# Damping-like effective field per unit current density in Pt/CoTb

**Question.** A current density $J$ runs in the Pt layer of a Pt/CoTb bilayer and sends a spin current $\xi J$ into the ferrimagnet. I want the effective field that stands for the damping-like torque, per unit $J$. Three things confuse me. Where does the factor $1/2$ come from? Near compensation, is $M_s$ the net magnetisation or that of one sublattice? And does the field point along $\mathbf m\times\mathbf s$ or along $\mathbf s\times\mathbf m$?

---

**Answer.** With $\mathbf s$ the direction of the *magnetic moments* carried into the magnet, and $M_s$ the *net* magnetisation,

$$
\frac{\mathbf H_{DL}}{J}=\frac{\hbar\,\xi}{2e\,\mu_0M_st_F}\;\mathbf m\times\mathbf s .
$$

The factor $1/2$ is the spin projection of one electron in units of $\hbar$. The derivation computes the angular momentum delivered per area and time, and then finds the field that exerts the same torque.

## Premises and conventions

SI units are used, and $e>0$ is the elementary charge. The magnet fills $0<z<t_F$, with the Pt at $z<0$.

1. **Rigid ferrimagnet.** Two sublattices A and B have magnetisations $M_A\mathbf n$ and $-M_B\mathbf n$. Their lengths are fixed, they stay antiparallel, and the unit vector $\mathbf n$ does not depend on position.
2. **Net magnetisation.** $M_s=|M_A-M_B|\neq0$, and the unit vector $\mathbf m$ points along the net moment, so that $M_s\mathbf m=(M_A-M_B)\mathbf n$.
3. **Spin current.** Let $F_+$ and $F_-$ be the number fluxes, per area and time in the $+z$ direction, of electrons whose moments point along $+\mathbf s$ and $-\mathbf s$, taken just inside the magnet. The spin current in charge units is
$$\xi J=e\,(F_+-F_-).$$
The efficiency $\xi$ thus includes whatever is lost at the interface. It is taken to be independent of $\mathbf m$.
4. **Full absorption.** The part of the spin current transverse to $\mathbf n$ vanishes at $z=t_F$, and all of its angular momentum goes to the two sublattices.
5. **Steady state.** The spin density of the conduction electrons is constant in time.

The vector $\mathbf s$ is fixed by the geometry of the bilayer. Reversing $J$ reverses the sign of $\xi J$ and leaves $\mathbf s$ as it is.

## Step 1: from charge units to angular momentum

The spin of an electron has projection $\pm\hbar/2$ on any axis. Its moment is $-g\mu_B\mathbf S/\hbar$ with $g>0$, so moment and spin are opposite. An electron with its moment along $+\mathbf s$ therefore carries the angular momentum $-(\hbar/2)\mathbf s$, and one with its moment along $-\mathbf s$ carries $+(\hbar/2)\mathbf s$.

The flux of angular momentum entering the magnet is the sum over both kinds:

$$
\mathbf Q(0)=F_+\left(-\frac{\hbar}{2}\right)\mathbf s+F_-\left(+\frac{\hbar}{2}\right)\mathbf s
=-\frac{\hbar}{2}(F_+-F_-)\,\mathbf s
=-\frac{\hbar}{2e}\,\xi J\,\mathbf s .
$$

This is where the factor $1/2$ arises. The minus sign comes from labelling the spin current by its moments.

## Step 2: from flux to torque per area

Let $\boldsymbol\sigma(z,t)$ be the density of conduction-electron angular momentum and $\boldsymbol\tau(z)$ the torque per volume that these electrons exert on the sublattices. For the components transverse to $\mathbf n$, conservation of angular momentum reads

$$
\frac{\partial\boldsymbol\sigma_\perp}{\partial t}+\frac{\partial\mathbf Q_\perp}{\partial z}=-\boldsymbol\tau_\perp .
$$

Since $\mathbf n$ is uniform, taking the transverse part commutes with the derivative in $z$. In the steady state the first term vanishes, and integration over the thickness gives the torque per area,

$$
\mathbf T=\int_0^{t_F}\boldsymbol\tau_\perp\,dz
=-\int_0^{t_F}\frac{\partial\mathbf Q_\perp}{\partial z}\,dz
=\mathbf Q_\perp(0)-\mathbf Q_\perp(t_F)
=\mathbf Q_\perp(0).
$$

The last equality is the premise of full absorption. The profile of $\mathbf Q_\perp$ between the two faces drops out, whether it decays smoothly or precesses on the way.

The transverse part of $\mathbf s$ follows from the vector identity $\mathbf a\times(\mathbf b\times\mathbf c)=\mathbf b(\mathbf a\cdot\mathbf c)-\mathbf c(\mathbf a\cdot\mathbf b)$ with $\mathbf n\cdot\mathbf n=1$:

$$
\mathbf n\times(\mathbf s\times\mathbf n)=\mathbf s-(\mathbf n\cdot\mathbf s)\,\mathbf n .
$$

This expression is unchanged under $\mathbf n\to-\mathbf n$, so $\mathbf n$ may be replaced by $\mathbf m$, which is $+\mathbf n$ or $-\mathbf n$. Hence

$$
\mathbf T=-\frac{\hbar}{2e}\,\xi J\;\mathbf m\times(\mathbf s\times\mathbf m)
=\frac{\hbar}{2e}\,\xi J\;\mathbf m\times(\mathbf m\times\mathbf s).
$$

The second form uses $\mathbf s\times\mathbf m=-\mathbf m\times\mathbf s$.

## Step 3: the torque of a field on two sublattices

A uniform field $\mathbf H$ exerts the torque $\mu_0\mathbf M\times\mathbf H$ per volume on a magnetisation $\mathbf M$. Adding both sublattices and multiplying by the thickness gives

$$
\mathbf T_H=\mu_0t_F\left[M_A\mathbf n\times\mathbf H-M_B\mathbf n\times\mathbf H\right]
=\mu_0(M_A-M_B)t_F\,\mathbf n\times\mathbf H
=\mu_0M_st_F\,\mathbf m\times\mathbf H .
$$

The exchange coupling between the sublattices adds nothing to this sum. For an exchange energy density $u=\Lambda\,\mathbf M_1\cdot\mathbf M_2$ with constant $\Lambda$, the torque on sublattice 1 is $-\Lambda\,\mathbf M_1\times\mathbf M_2$ and that on sublattice 2 is $-\Lambda\,\mathbf M_2\times\mathbf M_1$. The two cancel.

The same cancellation means that the shares of $\mathbf T$ received by A and by B need not be known. Exchange redistributes angular momentum between the sublattices and leaves the total unchanged. The field therefore contains the net $M_s$: a field pulls the two sublattices in opposite senses, whereas the absorbed angular momentum is a single total.

## Step 4: equate the torques and solve for the field

The effective field is defined by $\mathbf T_H=\mathbf T$:

$$
\mu_0M_st_F\,\mathbf m\times\mathbf H_{DL}
=\frac{\hbar}{2e}\,\xi J\;\mathbf m\times(\mathbf m\times\mathbf s).
$$

Define the amplitude

$$
H_0=\frac{\hbar\,\xi J}{2e\,\mu_0M_st_F}.
$$

Dividing by $\mu_0M_st_F$ and collecting terms gives

$$
\mathbf m\times\left(\mathbf H_{DL}-H_0\,\mathbf m\times\mathbf s\right)=0 .
$$

A vector whose cross product with $\mathbf m$ vanishes is parallel to $\mathbf m$, so $\mathbf H_{DL}=H_0\,\mathbf m\times\mathbf s+\lambda\mathbf m$ with some number $\lambda$. The term $\lambda\mathbf m$ exerts no torque. Setting $\lambda=0$ picks the field perpendicular to $\mathbf m$:

$$
\boxed{\;\mathbf H_{DL}=\frac{\hbar\,\xi J}{2e\,\mu_0M_st_F}\;\mathbf m\times\mathbf s\;}
$$

Its magnitude is $|H_0|\sin\theta$, where $\theta$ is the angle between $\mathbf m$ and $\mathbf s$. The amplitude $H_0$ is reached for $\mathbf s\perp\mathbf m$. Division by $J$ gives the field per unit current density stated at the top.

If $\mathbf s$ is instead chosen along the *angular momentum* of the incoming electrons, it changes sign, and the same physical field is written with $\mathbf s\times\mathbf m$. That settles the third part of the question: the order of the product depends on what $\mathbf s$ labels.

## What the formula implies

**Direction in a perpendicular film.** Let the current run along $x$, the film normal be $z$, and $\mathbf s=\hat{\mathbf y}$. For $\xi J>0$ and $\mathbf m=\hat{\mathbf z}$ the field points along $\hat{\mathbf z}\times\hat{\mathbf y}=-\hat{\mathbf x}$, and for $\mathbf m=-\hat{\mathbf z}$ along $+\hat{\mathbf x}$. It lies on the current axis and reverses with the magnetisation.

**Passing through compensation.** Since $\mathbf m/M_s=\mathbf n/(M_A-M_B)$, the field can be written as

$$
\mathbf H_{DL}=\frac{\hbar\,\xi J}{2e\,\mu_0(M_A-M_B)t_F}\;\mathbf n\times\mathbf s .
$$

At fixed $\xi J$ it grows without bound as $M_A-M_B\to0$. At fixed $\mathbf n$ it has opposite signs on the two sides of compensation. The torque $\mathbf T$ contains no magnetisation and stays finite and continuous there. The growth of the field expresses the weakening grip of a field on the magnet, with the spin torque unchanged.

**Rate of rotation.** Let the sublattices have gyromagnetic ratios $\gamma_A,\gamma_B>0$, so that their angular momentum densities are $-M_A\mathbf n/\gamma_A$ and $+M_B\mathbf n/\gamma_B$. The total is $-S\mathbf n$ with $S=M_A/\gamma_A-M_B/\gamma_B$. If $\mathbf T$ is the sole torque and $S\neq0$, then $-St_F\,d\mathbf n/dt=\mathbf T$, or

$$
\frac{d\mathbf n}{dt}=\frac{\hbar\,\xi J}{2e\,S\,t_F}\;\mathbf n\times(\mathbf s\times\mathbf n).
$$

For $\xi J>0$ and $S>0$, $\mathbf n$ turns towards $\mathbf s$. The rate is set by the net angular momentum $S$, while the equivalent field is set by the net magnetisation $M_s$. For $\gamma_A\neq\gamma_B$ these two quantities vanish at different compositions.

**Work on a closed path.** Carry $\mathbf m$ once around $\mathbf s$ at fixed angle $\theta$, anticlockwise as seen from the tip of $\mathbf s$. With $\mathbf s=\hat{\mathbf z}$ and azimuth $\phi$,

$$
(\mathbf m\times\mathbf s)\cdot\frac{d\mathbf m}{d\phi}
=(m_y,-m_x,0)\cdot(-m_y,m_x,0)=-\sin^2\theta ,
$$

so the work per area done by the torque is

$$
\mu_0M_st_F\oint\mathbf H_{DL}\cdot d\mathbf m=-\frac{\pi\hbar}{e}\,\xi J\sin^2\theta .
$$

For $\xi J\neq0$ and $\sin\theta\neq0$ this is not zero. The damping-like field is therefore not the gradient of a single-valued energy of $\mathbf m$.

**Where full absorption enters.** Suppose that a transverse flux

$$
\mathbf Q_\perp(t_F)=-\frac{\hbar}{2e}\xi J\left[c_1\,\mathbf m\times(\mathbf s\times\mathbf m)+c_2\,\mathbf m\times\mathbf s\right]
$$

leaves through the far face, with numbers $c_1$ and $c_2$. Then $\mathbf T=\mathbf Q_\perp(0)-\mathbf Q_\perp(t_F)$, and the steps above give the field

$$
\mathbf H=H_0\left[(1-c_1)\,\mathbf m\times\mathbf s+c_2\,\mathbf m\times(\mathbf s\times\mathbf m)\right].
$$

The damping-like part is multiplied by $1-c_1$, and a field along the transverse part of $\mathbf s$ appears. Full absorption means $c_1=c_2=0$, which returns the boxed result.

## Numerical illustration: a model Pt/CoTb bilayer

Take a model bilayer with A = Co and B = Tb, on the Co-dominated side of compensation, and with $\mathbf s\perp\mathbf m$. The sublattice magnetisations and the spin-torque efficiency are assumed, so the resulting field belongs to this model.

| Quantity | Value | Status |
|---|---|---|
| Current density $J$ in Pt | 10¹¹ A/m² | given |
| Magnet thickness $t_F$ | 6 nm | given |
| Efficiency $\xi$ | 0.1 | assumed |
| Co sublattice $M_A$ | 500 kA/m | assumed |
| Tb sublattice $M_B$ | 450 kA/m | assumed |

The net magnetisation is $M_s=M_A-M_B=$ 50 kA/m. The torque per area is

$$|\mathbf T|=\frac{\hbar}{2e}\,\xi J,$$

which equals 3.29 × 10⁻⁶ J/m². The field per unit current density, expressed as an induction, is

$$
\frac{\mu_0H_0}{J}=\frac{\hbar\,\xi}{2e\,M_st_F},
$$

which equals 1.10 × 10⁻¹³ T m²/A. At the given current density this makes $\mu_0H_0=$ 11.0 mT, or $H_0=$ 8.73 kA/m.

The closeness to compensation shows in the response to a change of $M_B$ at fixed $M_A$ and $\xi J$. Multiplying $M_B$ by 1.01 lowers $M_s$ to 45.5 kA/m and multiplies the field by 1.10, to 12.1 mT, while the torque per area keeps its value.

The field rises ever more steeply as $M_B$ approaches $M_A$ from the Co-dominated side. The curve shows $\mu_0H_0$ against $M_B$ for $\mathbf s\perp\mathbf m$, with $M_A=$ 500 kA/m, $t_F=$ 6 nm, $\xi=$ 0.1 and $J=$ 10¹¹ A/m² held fixed, and the vertical line marks the model bilayer.

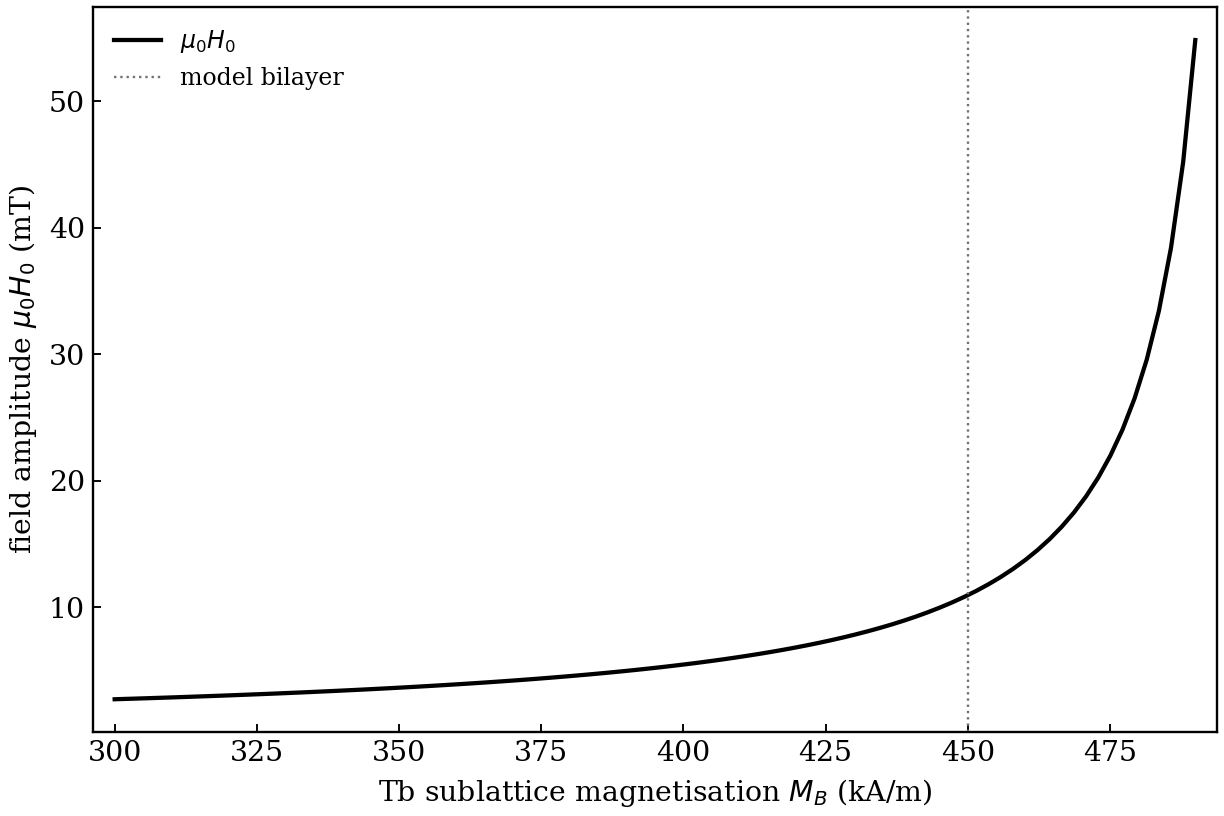

